Molecules hop between the sites of an idealised square lattice with spacing $a$, driven by a mean concentration gradient along $x$. All sites have equal energy, and every barrier is 1.1 eV except two. The disturbance of each odd bond was calculated as if it were alone in an infinite sheet, and the two were added. Dashed lines join points of equal concentration. Both families of lines are interpolated between the sites.

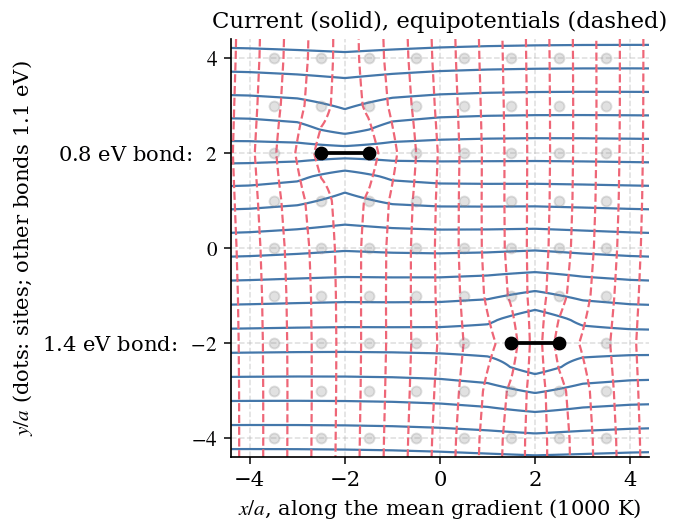

**Examiner:** At 1000 K, $kT=0.0862$ eV. How much current does the 0.8 eV bond carry, compared with an ordinary one?

**Student:** Its rate is larger by $\rho=e^{0.3/0.0862}\approx 32.5$. So it carries about 32 times the current.

**Examiner:** Adjacent solid lines enclose equal currents. Far from the odd bonds, two lines pass per row. Count those crossing $x/a=-2$ between $y/a=1.5$ and $2.5$.

**Student:** Four. So the current has only about doubled. I had kept the concentration difference fixed, but no dashed line crosses that bond: the difference across it has collapsed.

**Examiner:** Why a factor of two?

**Student:** Take the uniform lattice. Feed current in at one site, and by symmetry a quarter leaves through each bond. Draw it out at a neighbour, and another quarter comes through the bond between them. That bond carries half, so the rest of the lattice conducts as well as one bond. With an odd bond in its place, the difference across it, in units of the ordinary one, is $2/(1+\rho)$, and the current is $2\rho/(1+\rho)$. For $\rho=32.5$ that gives 0.06 and 1.94. Even an infinitely fast bond would only double its current.

**Examiner:** And the 1.4 eV bond?

**Student:** Four dashed lines cross it and no solid line passes through its row there. The numbers are exchanged: difference 1.94, current 0.06.

**Examiner:** Which of the two dissipates more?

**Student:** The product of current and difference is about 0.12 for both, against 1 for an ordinary bond. So they tie, and both dissipate *less* than ordinary. One lacks a difference, the other a current.

**Examiner:** Is the tie an accident?

**Student:** No. Reflect the figure in the line $y=x$: the solid and dashed families change places, and the fast bond lands across the slow one. In two dimensions, exchanging current and concentration difference turns every relative rate $\rho$ into $1/\rho$, and the sheet's relative conductance into its inverse.

**Examiner:** Now let all barriers be random and independent, distributed symmetrically about 1.1 eV.

**Student:** The exchanged sheet is then statistically the same as the original. In a large sample the relative conductance must equal its own inverse, so it is 1. Long-time diffusion goes as if every barrier were 1.1 eV, however wide the bounded distribution.

**Examiner:** In a cubic lattice too?

**Student:** No. There a bond is paired with a plaquette, not with another bond, so the exchange fails.

**Examiner:** Indeed. With barriers uniform within $1.1\pm0.3$ eV, calculations at 1000 K give 1.8 times that diffusivity.